# Loss frequencies of a pulsed oxygen plasma from its electron temperature

## Model

A resist-stripping oxygen discharge is pulsed with period $\tau$, and power is on for the fraction $D$, the duty. The volume-averaged electron density $n>0$ is modelled on three premises:

- Electronegativity is low, and negative ions are left out.
- In the on phase the electron temperature $T_\text{on}$ (in energy units) is constant, and the ionisation frequency is $\nu_\text{iz}=K_0n_g e^{-E/T_\text{on}}$, with fixed gas density $n_g$, prefactor $K_0$ and activation energy $E$. In the off phase $\nu_\text{iz}=0$.
- The loss frequency $\nu_\text{loss}$ is $\nu_\text{on}$ or $\nu_\text{off}$ according to the phase, each independent of density, temperature and duty.

The particle balance is $d\ln n/dt=\nu_\text{iz}-\nu_\text{loss}$. In a periodic state $\ln n$ returns to its starting value after one period, so the cycle-averaged frequencies are equal:

$$D K_0n_g e^{-E/T_\text{on}}=D\nu_\text{on}+(1-D)\nu_\text{off}.$$

The period has cancelled. Provided the logarithm's argument exceeds 1,

$$T_\text{on}=\frac{E}{\ln\dfrac{DK_0n_g}{D\nu_\text{on}+(1-D)\nu_\text{off}}}.\tag{1}$$

## Problem

Take $n_g=$ 10²¹ m⁻³ and the assumed model parameters $K_0=$ 5 × 10⁻¹⁵ m³/s and $E=$ 12 eV. These readings, made for the exercise, have independent standard uncertainties $\sigma_T=$ 0.03 eV; the duties are taken as error-free.

| Reading $i$ | Duty $D_i$ | On-phase temperature $T_i$ (eV) |
|---|---|---|
| 1 | 0.8 | 2.53 |
| 2 | 0.2 | 3.07 |
| 3 | 0.4 | 2.75 |

Infer both loss frequencies and their uncertainties from readings 1 and 2, then check them against reading 3.

## Inversion

Dividing the cycle-averaged balance by $D$ gives a straight line:

$$y=\nu_\text{on}+\nu_\text{off}\,x,\qquad x=\frac{1-D}{D},\qquad y=K_0n_g e^{-E/T_\text{on}}.$$

The readings give $y_1=$ 43.6 ms⁻¹ and $y_2=$ 100.3 ms⁻¹. With $\Delta=x_2-x_1$,

$$\nu_\text{on}=\frac{x_2y_1-x_1y_2}{\Delta},\qquad \nu_\text{off}=\frac{y_2-y_1}{\Delta}.\tag{2}$$

## Random errors

Since $dy/dT_\text{on}=yE/T_\text{on}^2$, to first order $y_i$ has the uncertainty

$$\sigma_i=y_i\frac{E}{T_i}\frac{\sigma_T}{T_i}.$$

Relative temperature errors are thus amplified by $E/T_i$, here 4.74 and 3.91. Equation (2) is linear in the independent $y_i$, so the weighted variances add:

$$\sigma_\text{on}=\frac{\sqrt{x_2^2\sigma_1^2+x_1^2\sigma_2^2}}{|\Delta|},\qquad \sigma_\text{off}=\frac{\sqrt{\sigma_1^2+\sigma_2^2}}{|\Delta|}.$$

The model's loss frequencies are therefore

- $\nu_\text{on}=$ (39.8 ± 2.6) ms⁻¹,
- $\nu_\text{off}=$ (15.1 ± 1.2) ms⁻¹.

Sharing the same readings, they have the covariance $-(x_2\sigma_1^2+x_1\sigma_2^2)/\Delta^2$, a correlation coefficient of −0.62.

## Check

At the third duty the line predicts $y_p=(1-w)y_1+wy_2$, where $w=(x_3-x_1)/\Delta$. Equation (1) gives the corresponding temperature $T_p$, with uncertainty

$$\sigma_p=\frac{T_p^2}{Ey_p}\sqrt{(1-w)^2\sigma_1^2+w^2\sigma_2^2}.$$

The prediction, (2.74 ± 0.02) eV, agrees with reading 3 within the combined uncertainty $\sqrt{\sigma_p^2+\sigma_T^2}=$ 0.036 eV.

The predicted temperature climbs ever more steeply as the duty falls, from 2.48 eV at continuous power, because ionisation in a shorter on phase must make up for the losses of a longer off phase. The figure shows $T_p$ and $T_p\pm\sigma_p$ against $D$, with $K_0n_g$, $E$ and the inferred loss frequencies held fixed. The central curve passes through readings 1 and 2 by construction, so only reading 3, at $D=$ 0.4, tests the model.

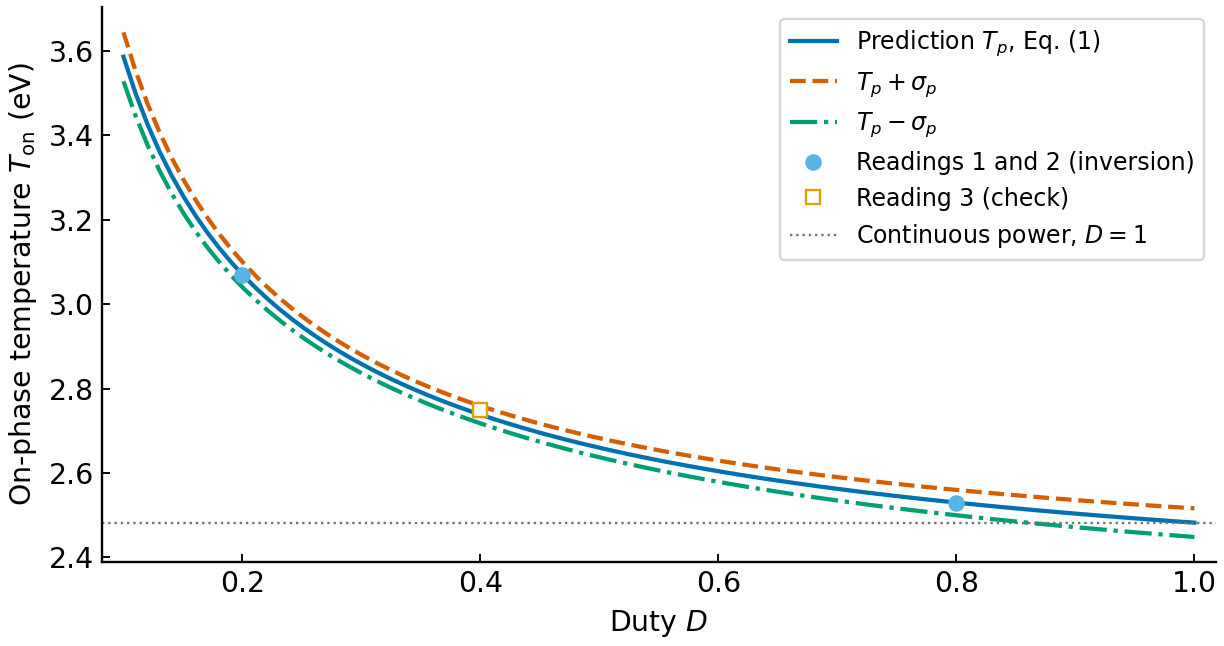

## Systematic errors

A common relative error $\epsilon$ in the temperature scale gives $\delta y_i=\epsilon\,y_iE/T_i$ to first order. Inserting these shifts into Eq. (2) gives relative changes of 4.88$\,\epsilon$ in $\nu_\text{on}$ and 3.27$\,\epsilon$ in $\nu_\text{off}$.

A wrong $K_0n_g$ multiplies every $y_i$, and hence both loss frequencies, by one factor. That factor cancels in Eq. (1), so reading 3 cannot reveal it. It also cancels in the ratio $\nu_\text{off}/\nu_\text{on}=$ 0.38.